## Limits and scaling of the L-valley splitting in layers grown on (111)

### Model and splitting

Consider a flat, laterally unbounded layer that is coherent with a rigid substrate and free of traction at its upper surface. An alloy is treated as a uniform crystal of cubic symmetry. Stresses and band-edge shifts are taken to first order in the strain $\varepsilon$, tension counts as positive, and the material parameters are independent of temperature. With $a_l$ the relaxed lattice constant of the layer and $a_s$ that of the substrate, the misfit is $f=(a_l-a_s)/a_l$, where $|f|\ll1$. Coherence fixes the in-plane strain at $e_\parallel=-f$, so $f>0$ means compression.

For a unit growth axis $\mathbf N$ along [111] or [001], write

$$\varepsilon=e_\parallel\,\mathbb 1+s\,\mathbf N\mathbf N^{\mathsf T},\qquad s=e_\perp-e_\parallel, \tag{1}$$

where $e_\perp$ is the strain along $\mathbf N$. The four L valleys have unit axes $\mathbf n_1,\dots,\mathbf n_4$ along $[111]$, $[\bar111]$, $[1\bar11]$ and $[11\bar1]$. The threefold symmetry of a valley about its axis allows two deformation potentials, $\Xi_d$ and $\Xi_u$, and the shift of valley $i$ is

$$E_i=\Xi_d\operatorname{Tr}\varepsilon+\Xi_u\,\mathbf n_i\cdot\varepsilon\,\mathbf n_i=\Xi_d\operatorname{Tr}\varepsilon+\Xi_u\left(e_\parallel+s\,c_i\right), \tag{2}$$

with $c_i=(\mathbf n_i\cdot\mathbf N)^2$. We take $\Xi_u>0$.

On (001) all four valleys have $c_i=1/3$, so they remain degenerate whatever the value of $s$. On (111), $c_1=1$ and $c_2=c_3=c_4=1/9$. The valleys then form a singlet $L_1$ along the growth axis and a triplet $L_3$; these labels count valleys and do not denote symmetry representations. Equation (2) gives

$$\Delta\equiv E(L_1)-E(L_3)=\frac89\,\Xi_u\,(e_\perp-e_\parallel). \tag{3}$$

The mean of the $c_i$ is $1/3$ on both surfaces, so the mean shift is $\bar E=(\Xi_d+\Xi_u/3)\operatorname{Tr}\varepsilon$. On (111) the singlet lies at $\bar E+3\Delta/4$ and the triplet at $\bar E-\Delta/4$.

The free surface determines $s$. Let $K=(C_{11}+2C_{12})/3$ be the bulk modulus. The first term of (1) produces the isotropic stress $3Ke_\parallel$. On (111) each Cartesian component of the second term equals $s/3$, which produces diagonal stresses $Ks$ and off-diagonal stresses $2C_{44}s/3$. The traction on the surface is therefore

$$\sigma\mathbf N=\left(3Ke_\parallel+Ks+\tfrac43C_{44}s\right)\mathbf N .$$

It is parallel to $\mathbf N$, so one value of $s$ makes all three components vanish, which justifies the form (1). On (001) the same condition reads $3Ke_\parallel+C_{11}s=0$. For (111) the result is

$$s=\frac{3f}{1+r},\qquad \Delta=\frac83\,\frac{\Xi_u f}{1+r},\qquad r=\frac{4C_{44}}{3K}. \tag{4}$$

Compression puts the triplet lowest, and tension puts the singlet lowest.

### Dimensionless groups

A finite temperature $T$ and a layer thickness $d$ bring in $k_BT$, $\hbar$ and the longitudinal and transverse valley masses $m_l$ and $m_t$. The potential $\Xi_d$ shifts all valleys alike and cancels from their spacings and relative populations. Nine dimensional quantities remain: $\Xi_u$, three elastic constants, two masses, $\hbar$, $d$ and $k_BT$. They involve three independent dimensions, so Buckingham's theorem gives six groups in addition to $f$:

$$r,\quad \frac{C_{11}-C_{12}}{K},\quad \frac{Kd^3}{\Xi_u},\quad \mu=\frac{m_t}{m_l},\quad \frac{\hbar^2}{m_td^2\,\Xi_u},\quad \frac{k_BT}{\Xi_u}.$$

Two of them drop out. The traction condition is homogeneous in the elastic constants, so their common scale, and with it $Kd^3/\Xi_u$, cannot enter. The (111) strain has equal diagonal components in the cubic axes, so it does not involve the modulus $C_{11}-C_{12}$.

For the band edges of a thick layer, dimensional analysis and linearity in strain thus require $\Delta=\Xi_u f\,\Phi(r)$, and (4) supplies $\Phi=8/[3(1+r)]$. The premise $|f|\ll1$ leaves the misfit with a single, linear regime. Crossovers in $f$ arise when $\Delta$ is compared with the thermal energy or the confinement energy.

### Parameters of the example

Take Ge$_{1-x}$Sn$_x$ with $x$ = 0.05, coherent on Ge(111), at 300 K. The compiled elastic constants of Ge (Råsander 2015) are $C_{11}$ = 129 GPa, $C_{12}$ = 48 GPa and $C_{44}$ = 67 GPa, and we assume that they apply to the alloy. We also assume a misfit $f=\eta x$ with $\eta$ = 0.15, a deformation potential $\Xi_u$ = 16 eV, and masses $m_l$ and $m_t$ of 1.6 and 0.08 free-electron masses. The strains, energies and lengths below belong to this model.

These inputs give $K$ = 75 GPa and $r$ = 1.19. The strains are $e_\parallel$ = −0.750 % and $e_\perp$ = 0.277 %, and the splitting is $\Delta$ = 146 meV. The singlet lies 110 meV above the mean, and the triplet lies 36.5 meV below it.

### Soft and stiff shear response

Elastic stability requires $K$, $C_{44}$ and $C_{11}-C_{12}$ to be positive, which allows any $r>0$. From (4),

$$e_\perp=f\,\frac{2-r}{1+r},\qquad \operatorname{Tr}\varepsilon=-\frac{3fr}{1+r}.$$

With $\Delta_0=\tfrac83\Xi_uf$, the geometric series gives

$$\Delta=\Delta_0\left(1-r+\dots\right)\quad(r\ll1),\qquad \Delta=\frac{\Delta_0}{r}\left(1-\frac1r+\dots\right)\quad(r\gg1).$$

For $r\to0$ the layer keeps its volume and $e_\perp\to2f$. The misfit is taken up by a change of shape, and $|\Delta|$ approaches its upper bound $|\Delta_0|$. For $r\to\infty$ the layer keeps its shape and $e_\perp\to-f$. The strain becomes hydrostatic, and the splitting falls as $1/r$.

The two leading terms cross at $r=1$, where $\Delta=\Delta_0/2$. They exceed (4) by the factors $1+r$ and $1+1/r$, which are 2.19 and 1.84 in the example. The example thus lies in the elastic crossover, and the full expression (4) is used below. Its sensitivity to the stiffness ratio is $\partial\ln|\Delta|/\partial\ln r=-r/(1+r)$, here −0.544.

### Splitting against temperature

Let the layer be thick, and let the L electrons obey Boltzmann statistics in parabolic valleys whose masses do not depend on strain. The four valleys then have equal densities of states, and their relative populations depend on the single variable $u=\Delta/k_BT$. The singlet holds the fraction

$$p=\frac{1}{1+3e^{u}} \tag{5}$$

of the L electrons. Define an effective edge $\bar E+\delta$ as the energy at which four degenerate valleys would hold the same number of electrons at the same Fermi level. Equating the sums of Boltzmann factors gives

$$\frac{\delta}{k_BT}=-\ln\frac{e^{-3u/4}+3e^{u/4}}{4},\qquad \frac{d}{du}\frac{\delta}{k_BT}=p-\frac14 . \tag{6}$$

Expansion of (5) and (6) in $u$, $e^{-u}$ or $e^{u}$ yields three regimes.

| Regime | $p$ | $\delta/k_BT$ |
|---|---|---|
| Weak strain, $\lvert u\rvert\ll1$ | $\frac14-\frac{3}{16}u+\frac{3}{64}u^2$ | $-\frac{3}{32}u^2+\frac1{64}u^3$ |
| Compression, $u\gg1$ | $\frac13e^{-u}-\frac19e^{-2u}$ | $-\frac u4+\ln\frac43-\frac13e^{-u}$ |
| Tension, $u\ll-1$ | $1-3e^{u}$ | $\frac{3u}4+\ln4-3e^{u}$ |

At weak strain the populations change to first order in $f$. The offset $\delta$ starts at second order, scaling as $f^2/T$, because the four shifts about $\bar E$ sum to zero. At large $|u|$ the effective edge follows the lower level and lies $k_BT\ln(4/g)$ above it, where $g$ is the number of valleys in that level.

Define the crossover as the point where the upper level has lost half of its unstrained share of electrons. By (6), the slope of $\delta$ has then reached half of its limiting value. In compression the condition is $p=1/8$, and in tension it is $1-p=3/8$, so

$$u_+=\ln\frac73,\qquad u_-=-\ln5 .$$

The crossover in tension therefore needs 1.90 times as much misfit as the one in compression.

The example has $u$ = 5.65, well above $u_+$ = 0.847. The singlet holds 0.117 % of the L electrons. The offset $\delta$ is −29.1 meV, to which the exponential correction in the table contributes −0.030 meV. The crossover composition,

$$x_T=\frac{3(1+r)\,k_BT}{8\,\eta\,\Xi_u}\ln\frac73 ,$$

is proportional to temperature and equals 0.00750 at 300 K.

### Splitting against confinement

Now assume that hard walls bound the layer at $z=0$ and $z=d$, that the strain is unchanged, and that each valley obeys its own effective-mass equation without coupling to the others. The inverse mass tensor of valley $i$ is

$$W_i=\frac{1}{m_t}\left[\mathbb 1-(1-\mu)\,\mathbf n_i\mathbf n_i^{\mathsf T}\right].$$

At a given in-plane wave vector, measured from the valley centre, a phase factor linear in $z$ removes the terms that mix in-plane and normal motion. What remains is a positive in-plane kinetic energy, independent of $d$, plus the levels

$$E_{ij}=E_i+\frac{\pi^2\hbar^2w_i\,j^2}{2d^2},\qquad w_i=\mathbf N\cdot W_i\mathbf N=\frac{1-(1-\mu)c_i}{m_t}, \tag{7}$$

with $j=1,2,\dots$ Confinement distinguishes the valleys through the same $c_i$ as strain does, so it too leaves them degenerate on (001). On (111), $w_1=1/m_l$, and each triplet valley has $w_3=(8+\mu)/(9m_t)$. The spacing of the lowest subbands is

$$\Delta_{\rm sub}=\Delta-\frac{4\pi^2\hbar^2(1-\mu)}{9m_td^2}. \tag{8}$$

For $\mu<1$ confinement favours the singlet. It reinforces tension and opposes compression. For $f>0$, equation (8) takes the scaling form

$$\frac{\Delta_{\rm sub}}{\Delta}=1-\frac{d_*^2}{d^2},\qquad d_*=\pi\hbar\sqrt{\frac{(1-\mu)(1+r)}{6\,m_t\,\Xi_u f}} . \tag{9}$$

For $d\gg d_*$ strain sets the spacing, with the relative correction $-d_*^2/d^2$. For $d\ll d_*$ the leading term is the negative, strain-independent confinement term of (8), with the relative correction $-d^2/d_*^2$. At $d=d_*$ the singlet and triplet subbands cross. This thickness scales as $f^{-1/2}$ and is 5.21 nm in the example.

The mass ratio has its own limits. For $\mu\ll1$ the transverse mass controls $d_*$, which carries the correction factor $1-\mu/2+\dots$; the example has $\mu$ = 0.0500. As $\mu\to1$ the valleys become spherical and $d_*$ vanishes as $\sqrt{1-\mu}$. For $\mu>1$ the confinement term is positive and equals $4\pi^2\hbar^2(1-1/\mu)/(9m_ld^2)$. The longitudinal mass then controls it at large $\mu$, and a crossing requires tension.

For $u>1$, equation (9) shows that the two subband edges lie within $k_BT$ of each other when

$$\frac{d_*}{\sqrt{1+1/u}}<d<\frac{d_*}{\sqrt{1-1/u}} .$$

In the example this window runs from 4.81 nm to 5.75 nm. At large $u$ its width tends to $d_*/u$, which scales as $Tf^{-3/2}$. As $u$ falls to 1, its upper end moves to infinity.

### Confinement against temperature

The populations approach their thick-layer values on a different length scale. Summing the Boltzmann factors of (7) over $j$, and dividing by the integral that replaces the sum in a thick layer, multiplies the density in valley $i$ by

$$F_i=\frac{2\ell_i}{d}\sum_{j=1}^\infty e^{-\pi j^2\ell_i^2/d^2},\qquad \ell_i=\hbar\sqrt{\frac{\pi w_i}{2k_BT}} .$$

The ratio of singlet to total triplet population is $\rho=\tfrac13e^{-u}F_1/F_3$. Poisson summation gives the thick limit, and the first terms of the sum give the thin limit:

$$F_i=1-\frac{\ell_i}{d}+2e^{-\pi d^2/\ell_i^2}+\dots\quad(d\gg\ell_i),$$

$$F_i=\frac{2\ell_i}{d}\,e^{-\pi\ell_i^2/d^2}\left(1+e^{-3\pi\ell_i^2/d^2}+\dots\right)\quad(d\ll\ell_i).$$

The crossover lies at $d\sim\ell_i$, which scales as $T^{-1/2}$ and does not depend on strain. The example has $\ell_1$ = 1.70 nm and $\ell_3$ = 7.19 nm.

When $d$ is well below both lengths, each valley has a single occupied subband and $\rho\to\tfrac13\sqrt{w_1/w_3}\,e^{-\Delta_{\rm sub}/k_BT}$. When $d$ is well above both, equation (5) is recovered, and $\rho$ has the leading relative correction $(\ell_3-\ell_1)/d$. The populations thus converge as $1/d$, more slowly than the subband spacing, which converges as $1/d^2$. At $d$ = 30 nm the spacing is 3.0 % below $\Delta$, whereas $\rho$ is 24 % above its thick-layer value.

How thick must the layer be before confinement can be neglected? The plot shows, for $x$ = 0.05 at 300 K, the relative excess $F_1/F_3-1$ of $\rho$ over its thick-layer value, its leading term $(\ell_3-\ell_1)/d$, and the relative deficit $d_*^2/d^2$ of the subband spacing. The excess of $\rho$ rises steeply above its leading term as $d$ falls toward $\ell_3$ and is the larger deviation throughout: the spacing is within 1 % of $\Delta$ beyond 52 nm, where $\rho$ is still 12 % too high.

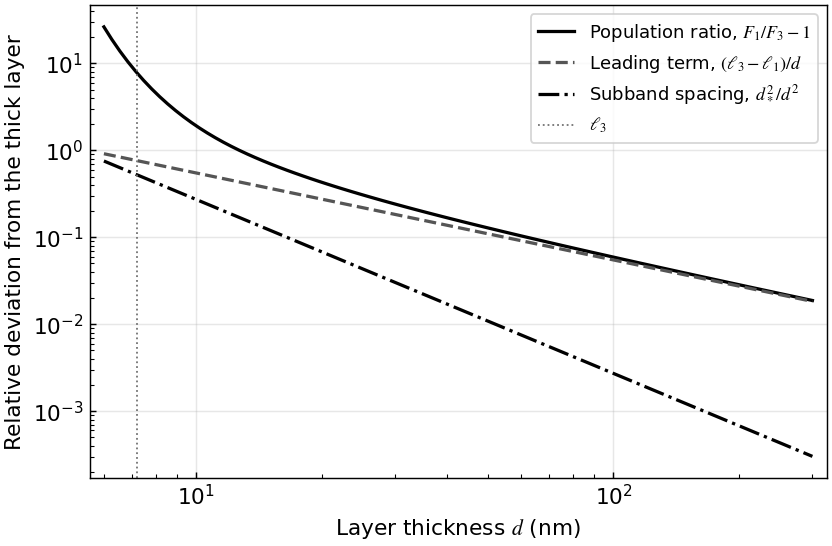

### Scaling with composition

With $f=\eta x$, both $\Delta$ and $u$ are proportional to $x$, while $d_*$ is proportional to $x^{-1/2}$. The table gives the model's values on (111) at 300 K, with $p$ taken in the thick-layer limit.

| $x$ | $\Delta$ (meV) | $u$ | $p$ (%) | $d_*$ (nm) |
|---|---|---|---|---|
| 0.005 | 14.6 | 0.565 | 15.9 | 16.5 |
| 0.02 | 58.4 | 2.26 | 3.36 | 8.24 |
| 0.05 | 146 | 5.65 | 0.117 | 5.21 |

The first composition lies below $x_T$, so its singlet keeps more than half of its unstrained share. The other two lie above $x_T$. For each composition the lowest L subband belongs to the triplet when $d>d_*$ and to the singlet when $d<d_*$.